Inferring electron temperature and collision strength from the tail beyond the supply energy

Student: A model fin transistor runs at V = 0.9 V and high gate overdrive. If a channel electron gains at most qV from the field, how can I use electrons found above qV to learn anything about those below it?

Lecturer: Two electrons can pool their energies. Here are the data, made for this exercise and rounded to two significant figures. G(ε) is the number of electrons that collisions between two primaries deliver at kinetic energy ε, per volume, time and energy interval.

ε₁ = 1.0 eV: G₁ = 1.1 × 10²⁹ cm⁻³ s⁻¹ eV⁻¹
ε₂ = 1.3 eV: G₂ = 3.9 × 10²⁷ cm⁻³ s⁻¹ eV⁻¹
ε₃ = 1.5 eV: G₃ = 3.2 × 10²⁶ cm⁻³ s⁻¹ eV⁻¹

Each G has a relative standard error of 5 %, rounding included. The primary density is N = 10¹⁹ cm⁻³, with a relative standard error of 3 %. All errors are independent, and the energies are taken as exact. Find the electron temperature Tₑ and the collision strength K.

Student: You haven't said what K multiplies.

Lecturer: Then let's fix the model. Write θ = kTₑ and W = qV, with q the positive elementary charge. The density of states is constant, so the primaries per energy interval are

n(e) = (N/Z) exp(−e/θ) for 0 < e < W, and zero above W,
Z = θ[1 − exp(−W/θ)].

A collision conserves the pair's total energy E, and every split of E between the two electrons is equally likely. For one pair, K dε is the rate coefficient for leaving either of its electrons in dε, at any ε between 0 and E. K is constant, and final states are taken as empty.

Student: So I integrate over all pairs with E > ε?

Lecturer: Yes, with a factor 1/2 so that each pair counts once:

G(ε) = (K/2) ∬ n(e) n(e′) de de′, over e + e′ > ε.

For W < ε < 2W, fix E = e + e′. Both energies must lie below W, so e runs from E − W to W, an interval of length 2W − E. Hence

G(ε) = (K N²/2Z²) J(ε),
J(ε) = ∫ from ε to 2W of (2W − E) exp(−E/θ) dE.

With y = 2W − ε, the integral gives

J(ε) = θ exp(−ε/θ) {y − θ[1 − exp(−y/θ)]}.

Student: I would have written (2W − ε) exp(−ε/θ) and stopped there.

Lecturer: That is the leading form. For y ≫ θ the brace tends to y, so J → θ(2W − ε) exp(−ε/θ). We'll keep the whole brace and see what the shortcut costs.

Student: I still have two unknowns tangled together.

Lecturer: Divide two readings. K and N cancel:

ln(G₁/G₂) = (ε₂ − ε₁)/θ + ln(h₁/h₂), where h = y − θ[1 − exp(−y/θ)].

Student: θ also sits inside h. What stops two temperatures from fitting the same ratio?

Lecturer: Differentiate J under the integral sign:

∂ln J/∂θ = M(ε)/θ²,

where M(ε) is the mean total energy of the pairs that contribute at ε, weighted by the integrand of J. Raising ε removes the pairs of lowest energy, so M rises with ε. Therefore

∂ln(G₁/G₂)/∂θ = −(M₂ − M₁)/θ² < 0.

The ratio falls steadily as θ grows, so at most one θ fits. From the closed form of J,

M(ε) = ε + θ − θ²[1 − (1 + y/θ) exp(−y/θ)]/h.

Solving the ratio equation numerically gives θ = 108 meV, or Tₑ = 1260 K.

Student: And the shortcut?

Lecturer: It replaces h₁/h₂ by y₁/y₂, which gives θ = (ε₂ − ε₁)/[ln(G₁/G₂) − ln(y₁/y₂)] = 105 meV. We can judge that shift once we have an error bar.

Student: Then K follows from one reading?

Lecturer: Yes:

K = 2G₁Z²/(N²J₁) = 3.56 × 10⁻⁶ cm³ s⁻¹ eV⁻¹.

Student: The tallies are good to 5 %. Surely K is about as good?

Lecturer: Let's carry the errors through. Let δ₁, δ₂ and δN be small relative errors in G₁, G₂ and N. To first order, the slope of the ratio gives

δθ = θ²(δ₂ − δ₁)/(M₂ − M₁).

With equal independent errors s in the two tallies, the standard error is

σ(θ) = √2 s θ²/(M₂ − M₁) = 2.9 meV.

The shortcut's shift of 3.6 meV is larger than this error bar, so the full brace is needed here.

For K we also need the normalisation. Its derivative is ∂ln Z/∂θ = m/θ², with m the mean primary energy:

m = θ − W/[exp(W/θ) − 1].

Take the logarithm of the formula for K and vary everything:

δK/K = δ₁ − 2δN − (M₁ − 2m) δθ/θ².

Insert δθ and collect terms:

δK/K = a δ₁ − b δ₂ − 2δN,
a = (M₂ − 2m)/(M₂ − M₁), b = (M₁ − 2m)/(M₂ − M₁).

Student: Why should a exceed 1? I put one reading in and get more than its error out.

Lecturer: The primary distribution decreases with energy, so m < W/2. Then 2m < W < ε₁ < M₁, which makes b positive, and a = 1 + b. An upward error in G₁ raises K directly. It also lowers the inferred θ, so the model needs a still larger K to supply the tail. Here a = 4.03 and b = 3.03.

Student: And the density error enters twice because the rate is quadratic in N?

Lecturer: Exactly: at fixed tallies, K varies as 1/N². With independent errors,

σ(K)/K = √[(a² + b²)s² + 4s_N²] = 26 %,

where s_N is the relative standard error of N. So σ(K) = 9.2 × 10⁻⁷ cm³ s⁻¹ eV⁻¹.

Student: Still, two readings and two parameters. You could fit a wrong model that way.

Lecturer: That's why I held back the third reading. The model predicts

G₃ = G₁J₃/J₁ = 3.10 × 10²⁶ cm⁻³ s⁻¹ eV⁻¹,

without needing N. But this prediction inherits errors from the first two tallies:

δG₃/G₃ = (1 − μ)δ₁ + μδ₂, with μ = (M₃ − M₁)/(M₂ − M₁).

Including the third tally's own error, the standard error of ln(G₃ read/G₃ predicted) is

s√[1 + (1 − μ)² + μ²] = 0.10.

The logarithm itself is 0.031, smaller in magnitude than its standard error.

The third reading lies close to the full model curve fixed by the first two, while the leading form runs above that curve, by a factor that grows towards 2W. The plot shows G(ε) on a logarithmic scale for V = 0.9 V and N = 10¹⁹ cm⁻³, with the same K and θ = 108 meV in both curves.

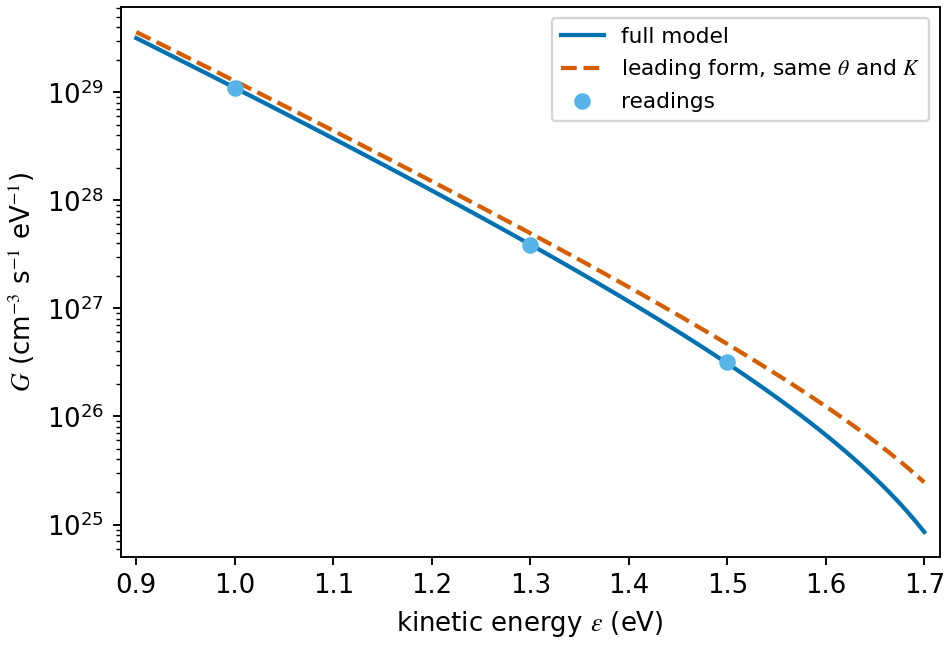

Student: So the third reading proves pair collisions?

Lecturer: No. It shows that the energy dependence agrees with the model within the errors. All three tallies share one N, so they don't test the factor N². For that, change N while holding θ, V and K fixed: the model then requires every G to scale as N².

Student: Then my answer is θ = 108 ± 2.9 meV and K = 3.56 × 10⁻⁶ cm³ s⁻¹ eV⁻¹ with a relative error of 26 %, both for this model.

Lecturer: Yes, and quote them as a correlated pair: an upward error in G₁ moves θ down and K up, while an upward error in G₂ does the reverse.